Dear colleague,

In the direct random-phase approximation (RPA) the correlation energy of the electron gas is a sum of zero-point shifts, one for each wavevector. I derive this sum first, then follow it to long and short wavelengths and to high and low density, and finally give you numbers.

## Eigenvectors, amplitudes and energy

Label the particle–hole pairs of the Hartree–Fock determinant by $i,j$. The premise is that the pair operators $b_i$ are bosons, with the determinant as their vacuum $|0\rangle$, and that the Hamiltonian, measured from the determinant's energy, is

$$H=\sum_{ij}\Big[A_{ij}b_i^\dagger b_j+\tfrac12B_{ij}\big(b_i^\dagger b_j^\dagger+b_ib_j\big)\Big].$$

Here $A$ and $B$ are real and symmetric, and $A\pm B$ are positive definite. I write frequencies as energies. The normal modes $O_n=\sum_i(X_{in}b_i-Y_{in}b_i^\dagger)$ have positive frequencies $\omega_n$, collected in the diagonal matrix $\Omega$, and obey

$$AX+BY=X\Omega,\qquad BX+AY=-Y\Omega,$$

with $X^{\mathsf T}X-Y^{\mathsf T}Y=1$ and $X^{\mathsf T}Y=Y^{\mathsf T}X$. These two conditions make $X$ invertible and $T=YX^{-1}$ symmetric, with norm below one. Multiplying the mode equations by $X^{-1}$ from the right gives $A+BT=X\Omega X^{-1}$ and $B+AT=-T(A+BT)$. The second is the Riccati equation, and the first has a simple trace:

$$B+AT+TA+TBT=0,\qquad \operatorname{Tr}(BT)=\sum_n\omega_n-\operatorname{Tr}A.$$

Now set $\hat T=\tfrac12\sum_{ij}T_{ij}b_i^\dagger b_j^\dagger$ and $|\Psi\rangle=e^{\hat T}|0\rangle$. Since $e^{-\hat T}be^{\hat T}=b+Tb^\dagger$,

$$e^{-\hat T}He^{\hat T}|0\rangle=\tfrac12\Big[\operatorname{Tr}(BT)+\sum_{ij}(B+AT+TA+TBT)_{ij}\,b_i^\dagger b_j^\dagger\Big]|0\rangle .$$

The vanishing of the double excitations is the amplitude equation of ring coupled-cluster doubles. The RPA eigenvectors therefore solve it, and its energy is the plasmon formula

$$E_c=\tfrac12\operatorname{Tr}(BT)=\tfrac12\Big(\sum_n\omega_n-\operatorname{Tr}A\Big).\tag{1}$$

The killer condition demands that every $O_n$ annihilate the ground state. The quasi-boson vacuum $|\Psi\rangle$ obeys it, because $b|\Psi\rangle=Tb^\dagger|\Psi\rangle$ and $X^{\mathsf T}T=Y^{\mathsf T}$. For the determinant, $O_n|0\rangle$ has the squared norm $\sum_iY_{in}^2$, which I use as the measure of the violation.

Direct RPA drops the exchange matrix elements: $A=\Delta+K$ and $B=K$, where $\Delta$ is the diagonal matrix of pair energies and $K$ is the Coulomb matrix between pair densities.

## One mode

For a single pair the dimensionless parameter is $g=K/\Delta$, and $r=\omega/\Delta=\sqrt{1+2g}$. Solving the Riccati equation and expanding gives:

| Quantity | Closed form | $g\ll1$ | $g\gg1$ |
|---|---|---|---|
| $T$ | $-(r-1)/(r+1)$ | $-g/2+g^2/2$ | $-1+\sqrt{2/g}$ |
| $E_c/\Delta$ | $-(r-1)^2/4$ | $-g^2/4+g^3/4$ | $-g/2+\sqrt{g/2}$ |
| $Y^2$ | $(r-1)^2/(4r)$ | $g^2/4-g^3/2$ | $\sqrt{g/8}-1/2$ |

The energy changes from quadratic to linear in the coupling, and the violation grows without bound. The branch point at $g=-1/2$ limits the power series to $|g|\le1/2$, which fixes the crossover.

## The gas has one parameter

Take an unpolarised gas of density $\rho$ in a neutralising background, at zero temperature and in the limit of large volume $V$. The determinant is the Fermi sphere, and by convention the pair energies are differences of kinetic energies.

From $\hbar$, $m_e$, $e^2/4\pi\varepsilon_0$ and $\rho$ one can form one independent dimensionless group, $r_s=(3/4\pi\rho)^{1/3}/a_0$, with $a_0$ the Bohr radius. The correlation energy per electron, $\epsilon_c$, is thus the hartree $E_h$ times a function of $r_s$. With $k_F=(3\pi^2\rho)^{1/3}$, a convenient form of the parameter is

$$\lambda=\frac1{\pi k_Fa_0}=\Big(\frac4{9\pi}\Big)^{1/3}\frac{r_s}{\pi}.$$

The Fermi and plasma energies are then $E_F=E_h/(2\pi^2\lambda^2)$ and $\omega_{\rm p}=4E_F\sqrt{\lambda/3}$.

Combining $\mathbf q$ and $-\mathbf q$ into standing waves leaves one real block per wavevector, in which all elements of $K$ equal $v_q/V$, with $v_q=e^2/(\varepsilon_0q^2)$. Put $z=q/2k_F$, and let $xk_F$ be the component of the hole wavevector along $\mathbf q$. Then

$$\Delta_i=4E_Fz(z+x),\qquad \operatorname{Tr}K=\rho v_qS_0,\qquad \rho v_q=\frac{2\lambda E_F}{3z^2}.$$

The fraction of electrons that the Pauli principle allows to take up $\mathbf q$ follows from the overlap of two spheres: $S_0=3z/2-z^3/2$ for $z<1$, and $S_0=1$ beyond.

The $\omega_n^2$ are the eigenvalues of $\Delta^{1/2}(A+B)\Delta^{1/2}$. Because $K$ has rank one, the matrix determinant lemma gives

$$\frac{\prod_n(\omega_n^2+\xi^2)}{\prod_i(\Delta_i^2+\xi^2)}=1+P,\qquad P=2\sum_i\frac{K_{ii}\Delta_i}{\Delta_i^2+\xi^2}.$$

Over $0<\xi<\infty$, the integral of $\ln(1+P)$ is $\pi(\sum_n\omega_n-\operatorname{Tr}\Delta)$ and that of $P$ is $\pi\operatorname{Tr}K$. With $\xi=4E_Fzu$, equation (1) becomes an energy $\mathcal E(z)$ per block and a sum over blocks:

$$\mathcal E=\frac{2E_Fz}{\pi}\int_0^\infty\big[\ln(1+P)-P\big]\,du,\qquad \epsilon_c=12\int_0^\infty z^2\mathcal E\,dz.\tag{2}$$

Pauli-blocked terms cancel in pairs in $P$, so its sum may run over the whole Fermi sphere. This gives $P=\lambda f/z^2$, where

$$f=\frac1{4z}\int_{-1}^1\frac{(1-x^2)(z+x)}{(z+x)^2+u^2}\,dx,$$

or, in closed form,

$$f=\frac12+\frac{1-z^2+u^2}{4z}\operatorname{artanh}\frac{2z}{1+z^2+u^2}-\frac u2\Big(\arctan\frac{1+z}u+\arctan\frac{1-z}u\Big).$$

At large $u$, $f\to1/(3u^2)$, which is the sum rule $2\sum_iK_{ii}\Delta_i=\omega_{\rm p}^2$. At small $z$, $f\to R(u)=1-u\arctan(1/u)$.

## Long wavelengths

Let $z\ll\min(1,\sqrt\lambda)$. Split $\ln(1+P)$ into $\ln[1+\lambda/(3z^2u^2)]$, whose integral is $\pi\sqrt{\lambda/3}/z$, and a remainder that tends to $\ln(3u^2R)$. The term $-P$ contributes $-\tfrac12\operatorname{Tr}K$, so

$$\mathcal E=-\frac{\lambda E_F}{2z}+\frac{\omega_{\rm p}}2+\Big(\frac{2}{\pi}C+\frac\lambda6\Big)E_Fz+\dots,$$

where $C=\int_0^\infty\ln(3u^2R)\,du$ equals −2.23. The subtracted trace leads, and the plasmon's zero-point energy is the first correction. The two have equal magnitude at $z_1=\sqrt{3\lambda}/4$.

For the plasmon, the mode equations give $X_i\propto1/(\omega-\Delta_i)$ and $Y_i\propto-1/(\omega+\Delta_i)$ with a common factor, and the sum rule gives $\omega\to\omega_{\rm p}$. Expanding in $\Delta_i/\omega$ with $\sum_i(X_i^2-Y_i^2)=1$ yields $\sum_i(X_i^2+Y_i^2)=\operatorname{Tr}K/\omega_{\rm p}+O(z)$. Hence

$$\sum_iY_i^2=\frac{z_1}{2z}-\frac12+O(z).\tag{3}$$

At any density, the determinant's violation of the killer condition diverges as $1/q$.

## Short wavelengths

For $z\gg1$ the pair energies cluster around $4E_Fz^2$. The block then acts as one mode with $K=\rho v_q$, so that $g=\lambda/(6z^4)$. If also $g\ll1$, the Riccati equation gives $T_{ij}=-K_{ij}/(\Delta_i+\Delta_j)$ to first order. Expanding this denominator, with $\langle x\rangle=0$ and $\langle x^2\rangle=1/5$ over the Fermi sphere, gives

$$\mathcal E=-\frac{\lambda^2E_F}{36z^6}\Big[1+\frac1{10z^2}+O(z^{-4})\Big].$$

The next order in $g$ belongs to the $z^{-4}$ term. If you cut the wavevector sum at $z_m$ in this regime, you omit

$$\delta\epsilon_c=-\frac{E_h}{18\pi^2z_m^3}\Big[1+\frac3{50z_m^2}+\dots\Big].\tag{4}$$

At fixed $z_m$, both terms are independent of the density.

## The crossover in wavevector

Iterating the Riccati equation in powers of $K$ generates the same energy series as expanding the logarithm in (2). Since $P$ is largest at $u=0$, the series converges for $z>z_c$ and diverges for $z<z_c$, where

$$z_c^2=\lambda f(z_c,0).$$

The static function is $1-z^2/3+\dots$ at small $z$ and $[1+1/(5z^2)+\dots]/(3z^2)$ at large $z$. Therefore

$$z_c^2\simeq\lambda\Big(1-\frac\lambda3\Big)\quad(\lambda\ll1),\qquad z_c^2\simeq\sqrt{\frac\lambda3}+\frac1{10}\quad(\lambda\gg1).$$

The leading term at large $\lambda$ is the one-mode condition $g=1/2$. The two leading terms meet at $\lambda=1/3$, where $r_s$ is 2.01.

## High density

The second-order term of (2) is

$$-\frac{6E_h}{\pi^3}\int\frac{J(z)}z\,dz,\qquad J(z)=\int_0^\infty f^2\,du.$$

It diverges logarithmically at small $z$, because $J(0)=\pi(1-\ln2)/3$ is not zero. For $\lambda\ll1$, split the integral (2) at $\eta$, with $\sqrt\lambda\ll\eta\ll1$. Above $\eta$ use second order. Below it set $f=R$ and $a=\lambda R$, and use

$$\int_0^\eta z^3\Big[\ln\Big(1+\frac a{z^2}\Big)-\frac a{z^2}\Big]dz\simeq\frac{a^2}4\Big(\ln\frac a{\eta^2}-\frac12\Big).$$

The dependence on $\eta$ cancels between the two parts, leaving

$$\frac{\epsilon_c}{E_h}\simeq\frac{1-\ln2}{\pi^2}\ln\lambda+c_1,\tag{5}$$

$$c_1=\frac3{\pi^3}\int_0^\infty R^2\Big(\ln R-\frac12\Big)du-\frac6{\pi^3}\int_0^\infty\frac{J(z)-J(0)\,\theta(1-z)}z\,dz,$$

with $\theta$ the unit step. Quadrature gives −0.015 for $c_1$. Written in terms of $r_s$, the logarithm has the coefficient 0.0311 and the constant is −0.0711. The logarithm comes from the range $z_c<z<1$, which widens as the density rises.

## Low density

For $\lambda\gg1$ the crossover moves to $z_*=(\lambda/3)^{1/4}\gg1$, where the one-mode form holds. With $z=z_*y$ we have $\Delta=\omega_{\rm p}y^2$ and $\omega=\omega_{\rm p}\sqrt{1+y^4}$, so

$$\epsilon_c\simeq-3z_*^3\omega_{\rm p}\int_0^\infty\big(\sqrt{1+y^4}-y^2\big)^2dy.$$

The substitution $y^2=\sinh t$ reduces the integral to beta functions, with the value $4\Gamma(3/4)^2/(5\sqrt\pi)$.

The leading correction comes from $z<1$, where the one-mode form has replaced $S_0$ by one in $\operatorname{Tr}K$. Restoring $S_0$ adds

$$6\int_0^1z^2\rho v_q(1-S_0)\,dz=\tfrac32\lambda E_F,$$

which is minus the exchange energy per electron. Thus

$$\frac{\epsilon_c}{E_h}\simeq-\frac{24\,\Gamma(3/4)^2}{5\cdot3^{5/4}\pi^{5/2}}\,\lambda^{-3/4}+\frac3{4\pi^2\lambda}.\tag{6}$$

The spread of the pair energies changes the first term by a relative amount of order $z_*^{-2}$, so it enters at order $\lambda^{-5/4}$. In terms of $r_s$, the coefficient of $r_s^{-3/4}$ is −0.402 and that of $1/r_s$ is 0.458. In the sum of exchange and direct RPA correlation, the terms in $1/r_s$ cancel.

## Numbers for a model metal

In place of aluminium I take a model metal with the assumed round value $r_s$ = 2; the numbers that follow are the model's. Its density is 2.01 × 10²³ cm⁻³, with $k_F$ = 18.1 nm⁻¹, $E_F$ = 12.5 eV and $\omega_{\rm p}$ = 16.7 eV. Its coupling, $\lambda$ = 0.332, lies within one percent of the crossover value $1/3$.

The point $z_1$ corresponds to $q$ = 9.04 nm⁻¹, and the power series diverges below $q$ = 19.8 nm⁻¹. At a momentum transfer of 1 nm⁻¹, equation (3) gives a violation of 4.0 for the determinant, against zero for the quasi-boson vacuum. For a cutoff at $q=4k_F$, equation (4) gives an omitted energy of −19 meV per electron.

The table compares the quadrature of (2) with the two limiting forms, in eV per electron, for the model metal and three other densities.

| $r_s$ | $\lambda$ | Full integral (2) | High density (5) | Low density (6) |
|---|---|---|---|---|
| 0.1 | 0.0166 | −3.92 | −3.88 | 63.2 |
| 2 | 0.332 | −1.68 | −1.35 | −0.263 |
| 10 | 1.66 | −0.834 | 0.0135 | −0.696 |
| 100 | 16.6 | −0.226 | 1.96 | −0.221 |

The forms (5) and (6) cross at $r_s$ = 4.1, where each gives 59 percent of the full integral. For the model metal, the high-density form gives 80 percent and the low-density form 16 percent. Both miss by more than a tenth, so at this density you should use (2), which gives −1.68 eV per electron beside an exchange energy of −6.23 eV.

How close do the limiting forms come to the full integral as the density falls from that of the model metal? The plot shows (5) and (6) as curves against $r_s$, with the quadrature of (2) as points at their crossing and at the three lower densities of the table. Both forms lie above every point, but (5) moves away and turns positive, while (6) closes in and nearly meets the full result at $r_s$ = 100.

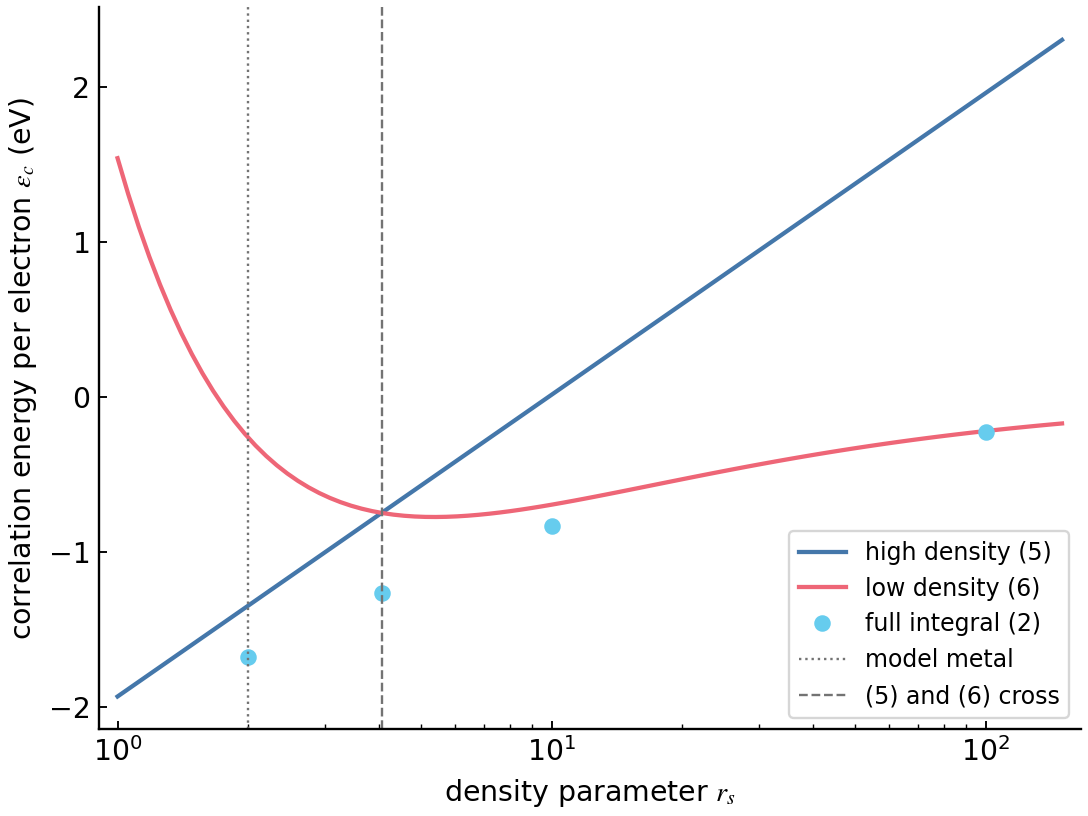

